Worked problem: axial interference from migrating holes in a gate-all-around string

Statement

A vertical charge-trap string is modelled as an infinitely long cylinder of uniform permittivity ε = εᵣε₀, enclosed by a continuous gate wall at radius R. The string is depleted and contains no mobile charge that could screen. The assumed parameters of the model are R = 50 nm, εᵣ = 5, a thin trapping layer at radius a = 40 nm, and a cell pitch p = 50 nm.

The cell centred at z = 0 stores N = 200 holes, of total charge Q = Ne, distributed uniformly in azimuth. At t = 0 their axial profile is a Gaussian with an assumed standard deviation σ₀ = 10 nm. The holes stay at radius a, none is lost, and they move along z by diffusion without drift, with an assumed constant coefficient D = 3 × 10⁻¹⁹ cm²/s. The threshold voltage of a cell is defined as the wall voltage at which the axis potential at the cell's centre reaches a fixed value.

(a) Derive the axis potential of a thin ring of charge Q. Find its decay length at large distance and its value at the neighbouring cell, z = p.

(b) Find the threshold shifts that the Gaussian packet causes in its own cell and in the neighbour, at t = 0 and at t = 10⁷ s.

(c) Determine how migration changes the potential far along the string.

Solution

(a) By linearity, the potential φ due to the holes can be found with the wall grounded and all other charges omitted. For a ring at r = a, z = 0, Poisson's equation in SI units is

(1/r) ∂/∂r (r ∂φ/∂r) + ∂²φ/∂z² = −[Q/(2πεa)] δ(r − a) δ(z),

with φ = 0 at r = R and φ → 0 as |z| → ∞. The radial eigenfunctions that are regular on the axis and vanish at the wall are J₀(kₙr), where kₙ = jₙ/R and jₙ is the nth positive zero of the Bessel function J₀. They obey

∫₀ᴿ r J₀(kₙr) J₀(kₘr) dr = (R²/2) J₁(jₙ)² δₙₘ.

Insert φ = Σₙ fₙ(z) J₀(kₙr), multiply by r J₀(kₘr) and integrate over r. Each mode then satisfies

fₙ″ − kₙ² fₙ = −Q J₀(kₙa) δ(z)/[πεR² J₁(jₙ)²].

The decaying solution is Aₙ exp(−kₙ|z|). Its slope jumps by −2kₙAₙ at z = 0, and this jump must equal the coefficient of δ(z). Since J₀(0) = 1, the axis potential is

φ_ring(z) = φ₀ Σₙ cₙ exp(−jₙ|z|/R),   (1)

φ₀ = Q/(2πεR),   cₙ = J₀(jₙa/R)/[jₙ J₁(jₙ)²].

The first mode decays most slowly, so the reach at large |z| is

λ = R/j₁ = 50 nm/2.405 = 20.8 nm.

It is independent of a and ε. The potential scale is

φ₀ = (3.20 × 10⁻¹⁷ C)/[2π × 4.43 × 10⁻¹¹ C/(V m) × 5.00 × 10⁻⁸ m] = 2.30 V.

At z = p the first three modes give:

n = 1:  j₁ = 2.405,  c₁ = 0.413,  contribution 86.00 mV
n = 2:  j₂ = 5.520,  c₂ = −0.530,  contribution -4.89 mV
n = 3:  j₃ = 8.654,  c₃ = 0.469,  contribution 0.19 mV

Their sum is φ_ring(p) = 81.3 mV.

(b) The diffusion equation ∂g/∂t = D ∂²g/∂z² for the normalised hole profile has the solution

g(z) = exp(−z²/2σ²)/(√(2π) σ),   σ² = σ₀² + 2Dt.

At the later time 2Dt = 600 nm², so σ = 26.5 nm. Superposing rings of charge Q g(z′) dz′ replaces each exponential in (1) by

Fₙ(z) = ∫ g(z′) exp(−kₙ|z − z′|) dz′.

Splitting the integral at z′ = z and completing the square in each part gives

Fₙ = ½ exp(kₙ²σ²/2) [exp(−kₙz) erfc(u₋) + exp(kₙz) erfc(u₊)],   (2)

where u± = (kₙσ² ± z)/(√2 σ). The axis potential is φ(z) = φ₀ Σₙ cₙFₙ(z).

A sum rule speeds up this series. Integrating Poisson's equation over all z turns it into the problem of a uniformly charged cylindrical sheet inside a coaxial wall. Gauss's law then gives, on the axis,

∫ φ dz = [Q/(2πε)] ln(R/a).   (3)

Each Fₙ integrates to 2/kₙ, so Σₙ 2cₙ/kₙ = R ln(R/a). Adding and subtracting g times this sum yields

φ(z) = φ₀ [R g(z) ln(R/a) + Σₙ cₙ (Fₙ(z) − 2g(z)/kₙ)].   (4)

Because kₙ²Fₙ − Fₙ″ = 2kₙg, the expansion at large kₙ is Fₙ = 2g/kₙ + 2g″/kₙ³ + …. The differences in (4) therefore fall as kₙ⁻³, whereas Fₙ itself falls as kₙ⁻¹.

Raising the wall voltage by V raises the potential everywhere inside by V. The threshold shift of a cell at z, relative to the string without holes, is thus ΔV_T(z) = −φ(z). For the neighbour at the later time, (4) with 20 modes gives

ΔV_T(p) = −2.30 V × (0.0282 + 0.0214) = −114 mV.

The other cases follow in the same way:

t = 0:  ΔV_T(0) = −325 mV,  ΔV_T(p) = −88.3 mV
t = 10⁷ s:  ΔV_T(0) = −249 mV,  ΔV_T(p) = −114 mV

In this model, migration raises the threshold of the storing cell by 76 mV and lowers that of each adjacent cell by 26 mV. The interference ratio ΔV_T(p)/ΔV_T(0) grows from 0.27 to 0.46. The area under the axis potential, 25.7 V nm by (3), is independent of σ, so these changes are a redistribution along the string.

(c) As z → ∞ at fixed σ, erfc(u₋) → 2, while the second term of (2) and g itself vanish like Gaussians. The first mode dominates:

φ(z) → φ₀ c₁ exp(σ²/2λ²) exp(−z/λ).

Migration leaves the decay length at λ = 20.8 nm and multiplies the amplitude of the far tail by

exp[(σ² − σ₀²)/2λ²] = exp(Dt/λ²) = 2.00.

The far tail is therefore the initial one displaced outward by Dt/λ = 14.4 nm.

Compared with the initial axis potential (σ₀ = 10 nm), the potential at t = 10⁷ s (σ = 26.5 nm) is lower at the storing cell and higher at the neighbour and beyond. The figure shows both profiles from (4) on a logarithmic scale, for the same 200 holes at a = 40 nm inside R = 50 nm, together with their first-mode far-tail forms. These forms overestimate φ near the packet, but far from it the profiles join them as parallel straight lines, a factor of 2.00 apart in height or 14.4 nm apart along z.

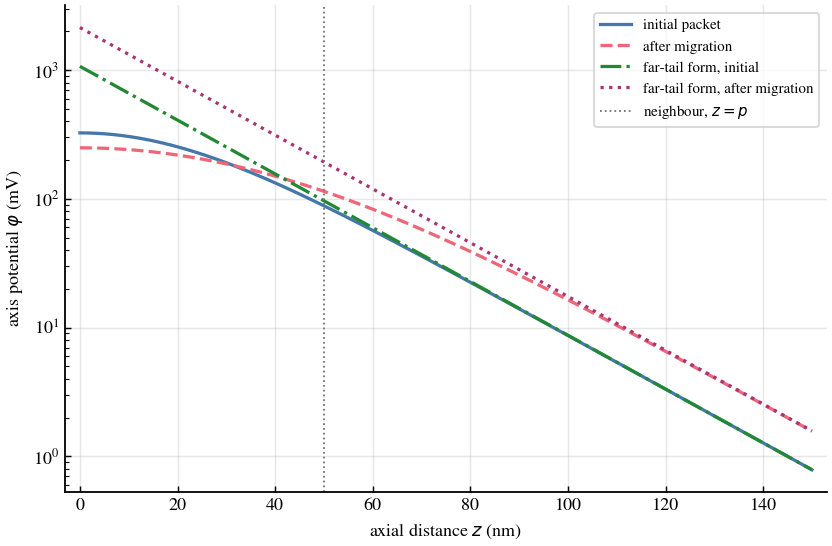

